Subband gap and band mass of a gate-all-around wire from its drain leakage

PROBLEM

A model of an InGaAs gate-all-around wire transistor is held in its off state. Electrons tunnel from the valence subband of the channel into the conduction subband of the drain and carry a leakage current of magnitude I. The band bending from channel to drain is W = qΨ, where q is the positive elementary charge and Ψ is the potential of the drain relative to the channel interior. The working point is W = 1.2 eV.

The slope conductance g = dI/dΨ is recorded at three bendings. The readings are made for this exercise and rounded to two figures. Parameters inferred from them belong to the model, not to the material.

Reading 1: W₁ = 1.000 eV, g₁ = 5.2 × 10⁻⁸ A/V
Reading 2: W₂ = 1.200 eV, g₂ = 1.0 × 10⁻⁶ A/V
Reading 3: W₃ = 1.400 eV, g₃ = 3.2 × 10⁻⁶ A/V

Each conductance has a relative standard uncertainty r = 5 %, rounding included. Each bending has a standard uncertainty σW = 2 meV. The scale length of the gate screening is given as λ = 3 nm, with standard uncertainty σλ = 0.15 nm. These errors are independent of one another.

The model rests on four premises.

P1. The wire runs along x, with the drain at x < 0 and a semi-infinite channel at x > 0. Energies are counted from the conduction subband edge deep in the channel. This edge is Ec = −W exp(−x/λ) in the channel and Ec = −W in the drain. The valence edge is Ev = Ec − Eg, where Eg is the subband gap.

P2. One spin-degenerate pair of subbands takes part. At energy E and wave number k it obeys the symmetric two-band dispersion

[E − (Ec + Ev)/2]² = (Eg/2)² + ħ²k²Eg/(2m),

so that electrons and holes have the same band-edge mass m.

P3. Tunnelling is elastic, and the transmission is taken in the WKB form exp(−S) with unit prefactor. Here S = 2∫κ dx between the turning points, and k = iκ in the gap.

P4. At all tunnelling energies the valence states of the channel are filled and the conduction states of the drain are empty. The parameters λ, Eg and m do not depend on W.

Tasks:

(a) Find the smallest exponent S for W > Eg and relate it to g.
(b) Infer Eg and m from readings 1 and 3, and show that the solution is unique.
(c) Carry the errors of the data through to Eg and m.
(d) Predict the exponent at the working point and test it against reading 2.
(e) Find the effect of an error common to all conductances, and of one common to all bendings.
(f) Find the scale length that lowers g tenfold at the working point.

SOLUTION

(a) The smallest exponent

Putting k = iκ in P2 and factorising the difference of squares gives

κ = (1/ħ) √(2m/Eg) √[(Ec − E)(E − Ev)].   (1)

Write the energy as E = −b. The electron starts in the valence subband of the channel if b > Eg, and it finds a conduction state in the drain if b ≤ W. The tunnelling window is therefore Eg < b ≤ W, and it is open for W > Eg.

Set u = W exp(−x/λ) and a = b − Eg. Then Ec − E = b − u and E − Ev = u − a, and the turning points lie at u = b and u = a. Since dx = −λ du/u,

S = (2λ/ħ) √(2m/Eg) J,  with J = ∫ √[(b − u)(u − a)] du/u from a to b.

Substitute u = p + s cos φ, with p = (a + b)/2 and s = (b − a)/2. The integrand over 0 ≤ φ ≤ π becomes

s² sin²φ/(p + s cos φ) = p − s cos φ − (p² − s²)/(p + s cos φ).

The integral of 1/(p + s cos φ) over this range is π/√(p² − s²) for p > s, and p² − s² = ab. Hence J = π[p − √(ab)] = (π/2)(√b − √a)², and

S(b) = (πλ/ħ) √(2m/Eg) [√b − √(b − Eg)]².   (2)

Differentiation gives

dS/db = −S/√[b(b − Eg)] < 0.   (3)

The exponent falls across the window. It is smallest at b = W, for the electron that arrives at the band edge of the drain:

Smin = (πλ/ħ) √(2m/Eg) [√(qΨ) − √(qΨ − Eg)]².   (4)

With P3, P4 and the two spin states, the Landauer formula reads

I = (2q/h) ∫ exp[−S(b)] db from Eg to W.   (5)

By (2) the integrand does not contain W: a change of W shifts the exponential profile along x and leaves the barrier at a given b unchanged in shape. The derivative with respect to Ψ = W/q thus acts on the upper limit alone:

g = G₀ exp(−Smin),  G₀ = 2q²/h = 7.748 × 10⁻⁵ A/V.   (6)

Each reading therefore measures the smallest exponent at its bending, Sᵢ = ln(G₀/gᵢ):

S₁ = 7.307,  S₂ = 4.350,  S₃ = 3.187.

(b) Inversion

Taking a factor Eg out of the squared bracket in (4) gives

Smin = S₀ [√(W/Eg) − √(W/Eg − 1)]²,  S₀ = (πλ/ħ) √(2mEg).   (7)

Here S₀ is the exponent at the threshold W = Eg. The readings depend on the two parameters S₀ and Eg. Length and mass enter through the product λ√m, so no number of such readings can separate them, and the given λ is needed to obtain m.

Equation (3) at b = W gives ∂ ln Smin/∂ ln W = −c, with c = √[W/(W − Eg)]. The bracket in (7) depends on the ratio W/Eg, so small changes are related by

δ ln Smin = δ ln S₀ + c (δ ln Eg − δ ln W).   (8)

Uniqueness. The ratio S₁/S₃ is free of S₀. By (8) its logarithmic derivative with respect to Eg is (c₁ − c₃)/Eg. This is positive, because c falls as W rises. The ratio therefore increases strictly over the allowed range 0 < Eg < W₁.

As Eg → 0, the squared bracket in (7) approaches Eg/(4W), and the ratio tends to W₃/W₁ = 1.40. As Eg → W₁, it tends to [√(W₃/W₁) + √(W₃/W₁ − 1)]² = 3.30. The data give S₁/S₃ = 2.29, which lies between these limits. There is thus one solution for Eg, and (7) then fixes S₀.

Closed form. The bracket in (7) equals √(Smin/S₀), and its reciprocal is √(W/Eg) + √(W/Eg − 1). Adding the two removes the second root:

√(Smin/S₀) + √(S₀/Smin) = 2√(W/Eg).

Multiplication by √(S₀Smin) gives a straight line in the variable z = √(W Smin):

Smin = βz − S₀,  β = 2√(S₀/Eg).   (9)

Two points determine the line, and with it the parameters:

β = (S₁ − S₃)/(z₁ − z₃),  S₀ = βz₁ − S₁,  Eg = 4S₀/β²,   (10)

m = ħ²S₀²/(2π²λ²Eg).   (11)

The data give z₁ = 2.703 eV^(1/2) and z₃ = 2.112 eV^(1/2). Then β = 6.973 eV^(−1/2) and S₀ = 11.54, so that

Eg = 0.950 eV,  m = 0.0602 mₑ,

where mₑ is the free-electron mass.

(c) Propagation of the errors

Let δ denote the recorded or inferred value minus the true one, and work to first order in the errors. By (6), δSᵢ = −δgᵢ/gᵢ. Collect the two errors of reading i in the quantity

εᵢ = δ ln Sᵢ + cᵢ δ ln Wᵢ = −δgᵢ/(gᵢSᵢ) + cᵢ δWᵢ/Wᵢ.   (12)

The εᵢ are independent, with variances

σᵢ² = (r/Sᵢ)² + (cᵢσW/Wᵢ)².   (13)

Evaluated with the inferred gap, the three readings give:

Reading 1: c₁ = 4.45, r/S₁ = 0.68 %, c₁σW/W₁ = 0.89 %, σ₁ = 1.12 %
Reading 2: c₂ = 2.19, r/S₂ = 1.15 %, c₂σW/W₂ = 0.36 %, σ₂ = 1.21 %
Reading 3: c₃ = 1.76, r/S₃ = 1.57 %, c₃σW/W₃ = 0.25 %, σ₃ = 1.59 %

The bending error is the larger term in reading 1, which lies nearest to the threshold. The conductance error is the larger term in the other two.

Equation (8) now reads εᵢ = δ ln S₀ + cᵢ δ ln Eg. Solving this pair of equations for i = 1 and 3 gives

δ ln Eg = (ε₁ − ε₃)/(c₁ − c₃),
δ ln S₀ = (c₁ε₃ − c₃ε₁)/(c₁ − c₃).   (14)

From (11), δ ln m = 2 δ ln S₀ − δ ln Eg − 2 δ ln λ, and therefore

δ ln m = [(2c₁ + 1)ε₃ − (2c₃ + 1)ε₁]/(c₁ − c₃) − 2 δ ln λ.   (15)

The denominator c₁ − c₃ vanishes as the two bendings approach each other, so the inversion needs readings with distinct values of c. Since c > 1, the error of either reading is amplified more than three times as strongly in ln m as in ln Eg. The error of λ does not reach Eg.

Independent contributions add in quadrature:

(σEg/Eg)² = (σ₁² + σ₃²)/(c₁ − c₃)²,
(σm/m)² = [(2c₃ + 1)²σ₁² + (2c₁ + 1)²σ₃²]/(c₁ − c₃)² + (2σλ/λ)².   (16)

The gap has a relative uncertainty of 0.72 %. For the mass, the readings contribute 6.2 % and the scale length contributes the larger part, 10.0 %, making 11.7 % together. The result is

Eg = (0.950 ± 0.007) eV,  m = (0.060 ± 0.007) mₑ.

The two errors share ε₁ and ε₃. Averaging the product of (14) for Eg and (15) gives

cov(ln Eg, ln m) = −[(2c₃ + 1)σ₁² + (2c₁ + 1)σ₃²]/(c₁ − c₃)².   (17)

The correlation coefficient is -0.95 if λ is held fixed, and -0.50 with its error included. Its negative sign means that a gap inferred too large tends to come with a mass inferred too small.

(d) Test at the working point

Inserting the inferred S₀ and Eg in (7) at the nominal bending W₂ gives a prediction S*. By (8) and (14) its error is

δ ln S* = δ ln S₀ + c₂ δ ln Eg = wε₁ + (1 − w)ε₃,   (18)

with w = (c₂ − c₃)/(c₁ − c₃) = 0.158. This form contains the correlation (17) and is free of the error of λ. The relative variance is w²σ₁² + (1 − w)²σ₃², and so

S* = 4.30 ± 0.06 at qΨ = 1.2 eV.

Reading 2 was not used in the inversion. If the model holds, the residual D = ln(S₂/S*) consists of errors alone:

D = ε₂ − wε₁ − (1 − w)ε₃,  σD² = σ₂² + w²σ₁² + (1 − w)²σ₃².   (19)

The data give D = 0.011 and σD = 0.018. The residual is 0.60 of a standard deviation, so reading 2 is consistent with the model.

(e) Errors common to all readings

A common error makes the εᵢ move together. It must be inserted in (14), (15) and (19) with its signs, instead of being added in quadrature.

Suppose that every conductance is recorded too large by a factor f = 1.1. Then εᵢ = −(ln f)/Sᵢ. To first order the inferred gap changes by 6.0 meV and the mass by −8.8 %. The residual moves by 0.29 σD.

Suppose instead that every bending is recorded too large by Δ = 20 meV. Then εᵢ = cᵢΔ/Wᵢ. To first order the gap changes by 23 meV and the mass by −5.7 %. The residual moves by 0.065 σD.

The offset shifts the gap by more than its standard uncertainty. The factor f shifts the mass by more than the part of its uncertainty that comes from the readings. Yet each moves D by less than half of σD. Passing the test in (d) therefore does not exclude common errors of these sizes, and the uncertainties (16) are conditional on the stated independence of the errors.

(f) A tenfold reduction

By (2), S(b) is proportional to λ at fixed Eg and m. Replacing λ by ρλ multiplies g at the working point by exp[−(ρ − 1)S*]. A tenfold reduction requires

ρ = 1 + (ln 10)/S*,  δρ = −(ρ − 1) δ ln S*.   (20)

This gives ρ = 1.535 ± 0.007, or a scale length of 4.6 nm for the nominal λ. The factor ρ is fixed by the readings without knowledge of λ or m separately.

The bending W is varied in the figure from just above the threshold, and g follows from (6) and (7) with the inferred Eg = 0.950 eV and m = 0.060 mₑ held fixed. The upper curve, for λ = 3 nm, passes through readings 1 and 3 by construction and close to reading 2, which was not used to fix it. The lower curve, for the scale length ρλ = 4.6 nm, lies a factor of ten below it at the working point; the reduction is greater towards the threshold and smaller at larger bendings.

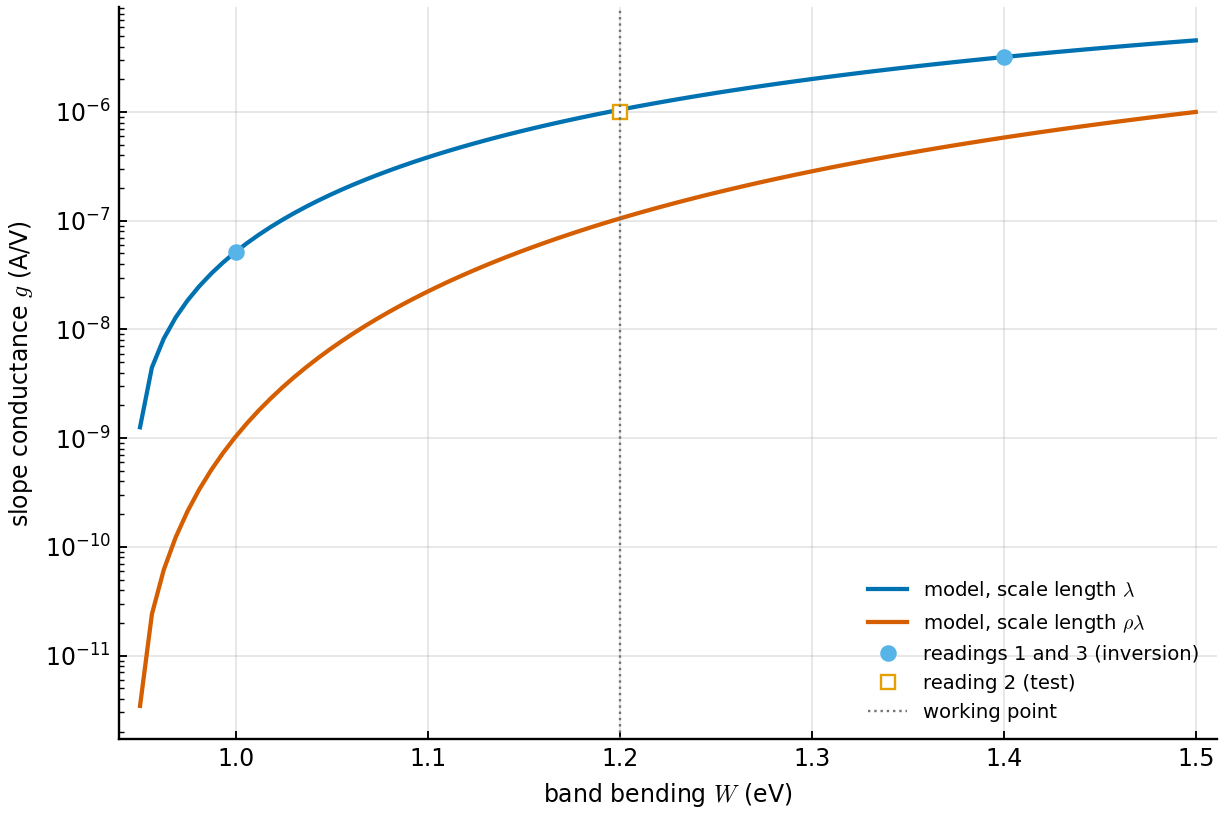

Because S(b) ≥ S* throughout the window, the integrand of (5) falls at least tenfold at every energy, and so does the current. Numerical integration of (5) with the inferred parameters gives I = 8.9 × 10⁻⁸ A before the change and 6.5 × 10⁻⁹ A after it, a reduction by a factor of 14.

Check of the inversion

The readings were made by rounding the values of (4) and (6) for the assumed model parameters Eg = 0.95 eV and m = 0.06 mₑ. The gap and the mass inferred in (b) each lie within one standard uncertainty of these values.